# Dipole shielding theorem and Sternheimer factors of 1s ions

An external electrostatic potential polarises the electrons of an atom or ion, and the induced charge changes the field and the field gradient at the nucleus. This page defines a shielding factor $\gamma_l$ for each multipole order $l$ and proves that $\gamma_1=N/Z$ for $N$ electrons and nuclear charge $Z$. It then solves the one-electron 1s problem for every $l\ge1$, carries the quadrupole factor of a two-electron ion through order $Z^{-2}$, and evaluates the results for Li⁺.

## 1. Premises and conventions

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so an electron has charge $-1$. The polar angle $\theta$ is measured from the $z$ axis, and $P_l$ stands for the Legendre polynomial $P_l(\cos\theta)$.

**Premise 1.** The nucleus is a point charge $Z$ held fixed at the origin, and the electrons are nonrelativistic:

$$H_0=\sum_{i=1}^{N}\left(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\right)+\sum_{i<j}\frac1{r_{ij}}.\tag{1}$$

**Premise 2.** The unperturbed state $\Psi_0$ is a normalised bound state with an isolated energy $E_0$. It has zero total orbital angular momentum and is nondegenerate apart from spin. Wave functions are taken real, and brackets include the sum over spins.

**Premise 3.** The external potential is static and has, throughout space, the form

$$\phi_{\rm ext}=-\lambda\,r^lP_l,\qquad l\ge1.\tag{2}$$

For $l=1$ this is a uniform field $F=\lambda$ along $z$. For $l=2$ it has the field gradient $G=\partial^2\phi_{\rm ext}/\partial z^2=-2\lambda$.

**Premise 4.** The response is the term of first order in $\lambda$ in Rayleigh–Schrödinger perturbation theory. The wave function and its correction decay exponentially at large distance, and the induced density vanishes at least as fast as $r^l$ at the origin.

Because the response is linear, a sum of potentials of the form (2) can be treated term by term.

## 2. Definition of the shielding factor

Introduce two one-electron functions and their sums over the electrons:

$$a=r^lP_l,\qquad b=\frac{P_l}{r^{l+1}},\qquad A=\sum_i a(\mathbf r_i),\qquad B=\sum_i b(\mathbf r_i).$$

The potential (2) adds $\lambda A$ to the Hamiltonian. The unperturbed density is spherical, so $\langle\Psi_0|A|\Psi_0\rangle=0$ and the first-order energy vanishes. With $\Psi=\Psi_0+\lambda\Psi_1$, the first-order equation is

$$(H_0-E_0)\Psi_1=-A\Psi_0,\qquad\langle\Psi_0|\Psi_1\rangle=0.\tag{3}$$

Both $H_0$ and $\Psi_0$ are invariant under rotations, so $\Psi_1$ rotates as $A$ does. The induced number density therefore has the form $\delta n=\lambda\,n_l(r)P_l$.

To find its potential we use the Legendre expansion of the Coulomb kernel and the addition theorem. Together they give the average over the directions of a source point $\mathbf s$:

$$\int\frac{d\Omega_s}{4\pi}\,\frac{P_l(\cos\theta_s)}{|\mathbf r-\mathbf s|}=\frac{P_l(\cos\theta)}{2l+1}\,\frac{r_<^{\,l}}{r_>^{\,l+1}},\tag{4}$$

where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $s$. The induced charge density is $-\delta n$, so

$$\phi_{\rm ind}=-\frac{4\pi\lambda P_l}{2l+1}\left[\frac1{r^{l+1}}\int_0^r n_l\,s^{l+2}\,ds+r^l\int_r^\infty n_l\,s^{1-l}\,ds\right].\tag{5}$$

By premise 4 the first term in the bracket is $O(r^{l+2})$ as $r\to0$. Extending the second integral down to zero also changes the bracket by $O(r^{l+2})$. Since the angular average of $P_l^2$ is $1/(2l+1)$, the extended integral is the induced expectation value of $B$:

$$\frac{4\pi\lambda}{2l+1}\int_0^\infty n_l\,s^{1-l}\,ds=\int\delta n\;b\;d^3s=2\lambda\langle\Psi_1|B|\Psi_0\rangle.$$

Near the nucleus the induced potential thus has the same shape as the external one, and their sum is

$$\phi_{\rm ext}+\phi_{\rm ind}\to-(1-\gamma_l)\,\lambda\,r^lP_l,\qquad\gamma_l=-2\langle\Psi_1|B|\Psi_0\rangle.\tag{6}$$

This defines the shielding factor and fixes its sign: a positive $\gamma_l$ means that the induced potential opposes the applied one. The field at the nucleus is $(1-\gamma_1)F$ and the field gradient is $(1-\gamma_2)G$. We call $\gamma_2$ the Sternheimer quadrupole factor.

## 3. The dipole shielding theorem

For $l=1$ we have $A=\sum_i z_i$ and $B=\sum_i z_i/r_i^3$. Here $B$ is the $z$ component of the electric field that the electrons produce at the nucleus.

**Step 1: write $B$ as a commutator.** Let $D=\sum_i\partial/\partial z_i$, the generator of a common translation of all electrons. It commutes with the kinetic energy. It also commutes with the electron repulsion, because a common translation leaves each $r_{ij}$ unchanged. The nuclear attraction remains, and $\partial(-Z/r)/\partial z=Zz/r^3$ gives

$$[D,H_0]=ZB.\tag{7}$$

**Step 2: eliminate $\Psi_1$.** Acting on the eigenfunction $\Psi_0$, equation (7) reads $ZB\Psi_0=-(H_0-E_0)D\Psi_0$. By Kato's theorem on Coulomb Hamiltonians, $\Psi_0$ has square-integrable second derivatives. Hence $D\Psi_0$ has finite kinetic energy, and $H_0-E_0$ can be moved onto $\Psi_1$. Equation (3) then gives

$$Z\langle\Psi_1|B|\Psi_0\rangle=-\langle(H_0-E_0)\Psi_1|D\Psi_0\rangle=\langle A\Psi_0|D\Psi_0\rangle.\tag{8}$$

**Step 3: integrate by parts.** For a real function, $\Psi_0D\Psi_0=\tfrac12D(\Psi_0^2)$. The surface terms vanish by premise 4, and $DA=N$ because each electron contributes $\partial z_i/\partial z_i=1$. With $d\tau$ the volume element of all electrons,

$$\langle A\Psi_0|D\Psi_0\rangle=\tfrac12\int A\,D(\Psi_0^2)\,d\tau=-\tfrac12\int(DA)\,\Psi_0^2\,d\tau=-\frac N2.$$

Inserting this in (8) and (6) proves the theorem:

$$\boxed{\gamma_1=\frac NZ,\qquad F_{\rm nucleus}=\left(1-\frac NZ\right)F.}\tag{9}$$

The proof keeps the full electron repulsion of (1), so (9) holds for the correlated state under premises 1 to 4.

The theorem expresses a balance of forces. The induced field $-NF/Z$ exerts the force $-NF$ on the nucleus. By Newton's third law the nucleus pulls on the electrons with $+NF$, which cancels the external force $-NF$ on them. The total electric force on the nucleus is $(Z-N)F$, the force on the net charge of the ion. The field at the nucleus vanishes for a neutral atom, is reduced for a cation and is reversed for an anion.

## 4. One 1s electron, any multipole order

For $N=1$ the ground state is $\psi_0=(Z^3/\pi)^{1/2}e^{-Zr}$, with energy $-Z^2/2$. From here on, $\langle X\rangle$ denotes the average of a function $X$ over the density $\rho_0=\psi_0^2$. The integral $\int_0^\infty r^ne^{-\beta r}dr=n!/\beta^{n+1}$ gives the moments

$$\langle r^k\rangle=4Z^3\int_0^\infty r^{k+2}e^{-2Zr}\,dr=\frac{(k+2)!}{2\,(2Z)^k},\qquad k\ge-2.\tag{10}$$

**Step 1: factor out the ground state.** Write the first-order function as $\psi_1=f\psi_0$. The product rule and $\nabla\psi_0=-Z\hat{\mathbf r}\,\psi_0$ give

$$(H_0-E_0)(f\psi_0)=\psi_0\,\mathcal Lf,\qquad\mathcal L=-\tfrac12\nabla^2+Z\frac{\partial}{\partial r}.\tag{11}$$

Equation (3) becomes $\mathcal Lf=-a$. The Laplacian in spherical coordinates gives the action of $\mathcal L$ on a power of $r$:

$$\mathcal L\,(r^kP_l)=\left[\frac{l(l+1)-k(k+1)}{2}\,r^{k-2}+Zk\,r^{k-1}\right]P_l.\tag{12}$$

**Step 2: solve with two powers.** Try $f=-(c_1r^{l+1}+c_2r^l)P_l$. By (12), the equation $\mathcal Lf=-a$ requires

$$Z(l+1)\,c_1\,r^l+\left[Zl\,c_2-(l+1)\,c_1\right]r^{l-1}=r^l.$$

The coefficient of $r^l$ fixes $c_1=1/[(l+1)Z]$, and that of $r^{l-1}$ then fixes $c_2=1/(lZ^2)$. Hence

$$f=-p(r)P_l,\qquad p(r)=\frac{r^{l+1}}{(l+1)Z}+\frac{r^l}{lZ^2}.\tag{13}$$

The function $f\psi_0$ is normalisable, and its angular factor makes it orthogonal to $\psi_0$. Two solutions of the differential equation in (3) differ by a multiple of the nondegenerate ground state, so orthogonality singles out this one. The induced density $2\lambda f\rho_0$ behaves as $r^l$ at the origin, in agreement with premise 4.

**Step 3: evaluate the factor.** Insert (13) in (6), average over angles, and use $\langle1/r\rangle=Z$ from (10):

$$\gamma_l=-2\langle fb\rangle=\frac{2}{2l+1}\left[\frac1{(l+1)Z}+\frac{\langle1/r\rangle}{lZ^2}\right]=\frac{2}{(2l+1)Z}\left[\frac1{l+1}+\frac1l\right].$$

The last bracket equals $(2l+1)/[l(l+1)]$, so

$$\boxed{\gamma_l=\frac{2}{l(l+1)Z}\qquad\text{(one 1s electron).}}\tag{14}$$

For $l=1$ this is $1/Z$, as the theorem (9) requires. For $l=2$ the Sternheimer factor is $1/(3Z)$. All the factors are positive, so a 1s electron shields at every multipole order.

## 5. Two electrons at leading order

Consider the singlet ground state for $N=2$. Measure lengths in units of $1/Z$ and energies in units of $Z^2$. The nuclear charge in (1) then becomes 1, and the repulsion acquires the coefficient $\eta=1/Z$.

Under this scaling $A$ carries the factor $Z^{-l}$, $B$ carries $Z^{l+1}$, and the inverse of $H_0-E_0$ carries $Z^{-2}$. By (3) and (6), $\gamma_l$ carries their product:

$$\gamma_l=\frac{\Gamma_l(\eta)}{Z},$$

where $\Gamma_l$ is the shielding factor of the scaled problem. In this section and the next, $r$ is the scaled radius and equations (10) to (14) are used with $Z=1$.

To express $\Gamma_l$ as an energy derivative, couple $B$ to a bookkeeping parameter $\mu$:

$$\mathcal H=\sum_{i=1}^2\left[-\tfrac12\nabla_i^2-\frac1{r_i}+\lambda\,a(\mathbf r_i)+\mu\,b(\mathbf r_i)\right]+\frac{\eta}{r_{12}}.\tag{15}$$

**Premise 5.** The function $\Gamma_l(\eta)$ has a Taylor expansion about $\eta=0$. Its coefficients follow from the formal perturbation series of the energy $E(\lambda,\mu,\eta)$ of (15), in which the three perturbations may be applied in any order.

By the Hellmann–Feynman theorem, $\partial E/\partial\mu$ at $\mu=0$ is the expectation value of $B$. Its derivative with respect to $\lambda$ is $2\langle\Psi_1|B|\Psi_0\rangle$, so (6) becomes

$$\Gamma_l=-\left.\frac{\partial^2E}{\partial\lambda\,\partial\mu}\right|_{\lambda=\mu=0}.\tag{16}$$

At $\eta=0$ the Hamiltonian separates. Both electrons occupy one orbital, with energy $\mathcal E(\lambda,\mu)$ and normalised density $\rho$. First-order perturbation theory in $\eta$ adds the Coulomb repulsion of this product state:

$$E=2\mathcal E+\eta J+O(\eta^2),\qquad J=\iint\frac{\rho(\mathbf r_1)\,\rho(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2.\tag{17}$$

Applying (16) to one electron and comparing with (14) shows that the coefficient of $\lambda\mu$ in $\mathcal E$ is $\mathcal E_{11}=-2/[l(l+1)]$. The term $2\mathcal E$ therefore gives

$$\gamma_l=\frac{4}{l(l+1)Z}+O(Z^{-2})\qquad\text{(two 1s electrons).}\tag{18}$$

At leading order the quadrupole factor is $2/(3Z)$ and the dipole factor is $2/Z$. The dipole value already equals $N/Z$, so by (9) all its higher coefficients must vanish.

## 6. First correction from electron repulsion

### General formula

By (16) and (17), the next term requires the coefficient of $\lambda\mu$ in $J$. Terms in $\lambda^2$ or $\mu^2$ cannot contribute to it and are dropped. Write the unnormalised orbital as $\psi_0(1+\lambda f+\mu g+\lambda\mu\chi)$. Inserting this in the one-electron Schrödinger equation and using (11) gives, order by order,

$$\mathcal Lf=-a,\qquad\mathcal Lg=-b,\qquad\mathcal L\chi=\mathcal E_{11}-ag-bf.\tag{19}$$

The first equation is solved by (13). For the second we write $g=-q(r)P_l$. Since $\langle f\rangle=\langle g\rangle=0$, squaring and normalising the orbital gives

$$\rho=\rho_0\left[1+2\lambda f+2\mu g+\lambda\mu\,(W-\langle W\rangle)\right],\qquad W=2\chi+2fg.$$

The product $\lambda\mu$ arises in $J$ in two ways. One electron can supply both factors while the other stays unperturbed, which gives a contribution $K_1$. Alternatively each electron supplies one factor, which gives $K_2$. Each way has two assignments of the electrons, so

$$K_1=2\left\langle(W-\langle W\rangle)\,v\right\rangle,\qquad K_2=8\iint\frac{(f\rho_0)(\mathbf r_1)\,(g\rho_0)(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2.$$

Here $v$ is the Coulomb potential of the density $\rho_0$. The shielding factor becomes

$$\gamma_l=\frac{4}{l(l+1)Z}-\frac{K_1+K_2}{Z^2}+O(Z^{-3}).\tag{20}$$

**Reduction of $K_1$.** Equation (4) with $l=0$, followed by integration against powers of $r$, gives

$$v=\frac1r-\left(1+\frac1r\right)e^{-2r},\qquad\langle r^kv\rangle=(k+1)!\left[\frac1{2^k}-\frac{k+6}{4^{k+2}}\right].\tag{21}$$

Because $v$ is spherical, $W$ can be replaced by its angular average $w(r)$. Angular averaging commutes with $\mathcal L$, so by (19) the average $\bar\chi$ of $\chi$ obeys a radial equation:

$$\mathcal L\bar\chi=\mathcal E_{11}+\frac{r^lq+r^{-l-1}p}{2l+1},\qquad w=2\bar\chi+\frac{2pq}{2l+1}.\tag{22}$$

Then $K_1=2\left(\langle wv\rangle-\langle w\rangle\langle v\rangle\right)$, and an additive constant in $\bar\chi$ cancels. To solve (22) we use three cases of (12) with $l=0$:

$$\mathcal Lr=1-\frac1r,\qquad\mathcal Lr^2=2r-3,\qquad\mathcal Lr^3=3r^2-6r.$$

**Reduction of $K_2$.** Equation (4) supplies one factor $1/(2l+1)$, and the remaining angular average of $P_l^2$ supplies another:

$$K_2=\frac{8\,\langle qu\rangle}{(2l+1)^2},\qquad u(r)=\int_0^\infty4s^2e^{-2s}\,p(s)\,\frac{r_<^{\,l}}{r_>^{\,l+1}}\,ds.\tag{23}$$

### Dipole case

For $l=1$ we have $p=r^2/2+r$ and $\mathcal E_{11}=-1$. Equation (12) gives $\mathcal LP_1=P_1/r^2$, so $q=1$. Equation (22) and its solution are

$$\mathcal L\bar\chi=\frac r3-\frac56+\frac1{3r},\qquad\bar\chi=\frac{r^2}{6}-\frac r3,\qquad w=\frac{2r^2}{3}.$$

From (10) and (21), $\langle w\rangle=2$, $\langle wv\rangle=7/8$ and $\langle v\rangle=5/8$. Hence $K_1=-3/4$.

Splitting the integral in (23) at $s=r$ and integrating by parts gives

$$u=\frac{27}{4r^2}-e^{-2r}\left(\frac{3r^2}{2}+\frac{15r}{2}+\frac{27}{2}+\frac{27}{2r}+\frac{27}{4r^2}\right).$$

Its average is $\langle u\rangle=27/32$, so $K_2=3/4$. The two contributions cancel, and the $Z^{-2}$ term of $\gamma_1$ vanishes as the theorem (9) demands.

### Quadrupole case

For $l=2$ we have $p=r^3/3+r^2/2$ and $\mathcal E_{11}=-1/3$. Equation (12) gives $\mathcal L(P_2/r)=(3/r^3-1/r^2)P_2$ and $\mathcal LP_2=3P_2/r^2$. The combination that cancels the $1/r^2$ terms and solves $\mathcal Lg=-P_2/r^3$ has

$$q=\frac1{3r}+\frac19.$$

Equation (22) now reads

$$\mathcal L\bar\chi=\frac{r^2}{45}+\frac r{15}-\frac4{15}+\frac1{10r}.$$

Matching the terms in $r^2$, $r$ and $1/r$ fixes three coefficients, and the constant term then agrees as well:

$$\bar\chi=\frac{r^3}{135}+\frac{r^2}{18}-\frac r{10},\qquad w=\frac{4r^3}{135}+\frac{8r^2}{45}-\frac{2r}{15}.$$

The moments (10) and (21) give $\langle w\rangle=5/9$ and $\langle wv\rangle=61/288$, so

$$K_1=2\left(\frac{61}{288}-\frac59\cdot\frac58\right)=-\frac{13}{48}.$$

For $K_2$, the integral in (23) gives

$$u=\frac{75}{2r^3}-e^{-2r}\left(\frac{5r^3}{3}+\frac{55r^2}{6}+25r+50+\frac{75}{r}+\frac{75}{r^2}+\frac{75}{2r^3}\right).$$

Multiplying by $\tfrac{8}{25}\cdot4r^2e^{-2r}q$ and collecting powers, we obtain

$$K_2=\int_0^\infty\left[16\,\frac{e^{-2r}-e^{-4r}}{r^2}+\frac{16e^{-2r}-112e^{-4r}}{3r}-Q(r)\,e^{-4r}\right]dr,$$

$$Q=\frac{128}{3}+32r+\frac{160r^2}{9}+\frac{112r^3}{15}+\frac{272r^4}{135}+\frac{32r^5}{135}.$$

The first two terms of the integrand diverge separately at the origin and must be integrated together. Their sum equals

$$-16\,\frac{d}{dr}\left(\frac{e^{-2r}-e^{-4r}}{r}\right)-\frac{80}{3}\,\frac{e^{-2r}-e^{-4r}}{r}.$$

The quotient $(e^{-2r}-e^{-4r})/r$ tends to 2 at the origin and to zero at infinity, so the total derivative contributes 32. The integral of the quotient itself is a Frullani integral, equal to $\ln2$. The polynomial $Q$ is integrated term by term, and the sum is

$$K_2=32-\frac{80}{3}\ln2-\frac{1937}{144}.$$

Inserting $K_1$ and $K_2$ in (20) gives the quadrupole factor of the two-electron ground state under premises 1 to 5:

$$\boxed{\gamma_2=\frac{2}{3Z}+\frac{C}{Z^2}+O(Z^{-3}),\qquad C=\frac{80}{3}\ln2-\frac{329}{18}.}\tag{24}$$

Numerically, $K_1$ is −0.271, $K_2$ is 0.0647 and $C$ is 0.206. Since $C$ is positive, electron repulsion increases the quadrupole shielding at this order.

The correction can also be written as a shift of the nuclear charge. Expanding $1/(Z-\sigma)$ in powers of $1/Z$ and matching the $Z^{-2}$ term with (24) gives

$$\gamma_2=\frac{2}{3(Z-\sigma)}+O(Z^{-3}),\qquad\sigma=\frac{3C}{2},\tag{25}$$

with $\sigma$ equal to 0.309. The same matching for the dipole factor gives a shift of zero. No single effective nuclear charge in (18) therefore reproduces both factors through order $Z^{-2}$.

## 7. Numerical illustration: Li⁺

Take Li⁺, with $Z$ = 3 and $N$ = 2. Place a point charge $+e$ on the axis at $z=-R$, with $R$ = 1 nm. In line with premise 3, the external potential consists of the $l=1$ and $l=2$ terms of the expansion of its Coulomb potential about the nucleus. In SI units these terms have

$$F=\frac{e}{4\pi\varepsilon_0R^2},\qquad G=\frac{2e}{4\pi\varepsilon_0R^3},$$

that is, a field of 1.44 × 10⁹ V/m and a field gradient of 2.88 × 10¹⁸ V/m².

By (9) the dipole shielding factor is 0.667, and the field at the nucleus is 4.80 × 10⁸ V/m. The quadrupole factor and the gradient at the nucleus follow from (18), (24) and (25), each without its remainder term:

| Formula | $\gamma_2$ | $(1-\gamma_2)G$ in V/m² |
|---|---|---|
| Leading order, $2/(3Z)$ | 0.222 | 2.24 × 10¹⁸ |
| Two terms, $2/(3Z)+C/Z^2$ | 0.245 | 2.17 × 10¹⁸ |
| Shifted charge, $2/[3(Z-\sigma)]$ | 0.248 | 2.17 × 10¹⁸ |

The $Z^{-2}$ term raises the leading value by 10 %. The last two rows differ by 0.0026 in $\gamma_2$. This difference starts at order $Z^{-3}$, whose coefficient the derivation leaves undetermined, and both rows round to a Sternheimer factor of 0.25. The Li⁺ nucleus thus feels one third of the applied field and, through order $Z^{-2}$, 75.5 % of the applied field gradient.

The plot below shows $Z\gamma_2$ from the three formulas of the table for $N$ = 2 electrons, with $Z$ treated as a continuous variable and Li⁺ marked. The leading order is the constant $2/3$, and electron repulsion lifts the two-term result above it by $C/Z$, so the correction matters most for the lightest ions. The shifted-charge curve lies slightly higher still, and as $Z$ grows the two corrected curves approach each other faster than they approach $2/3$.

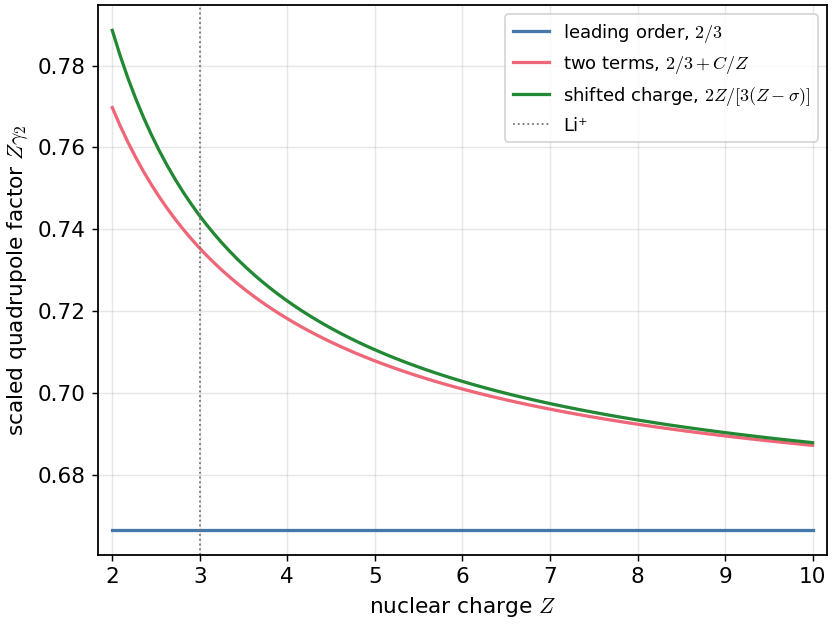

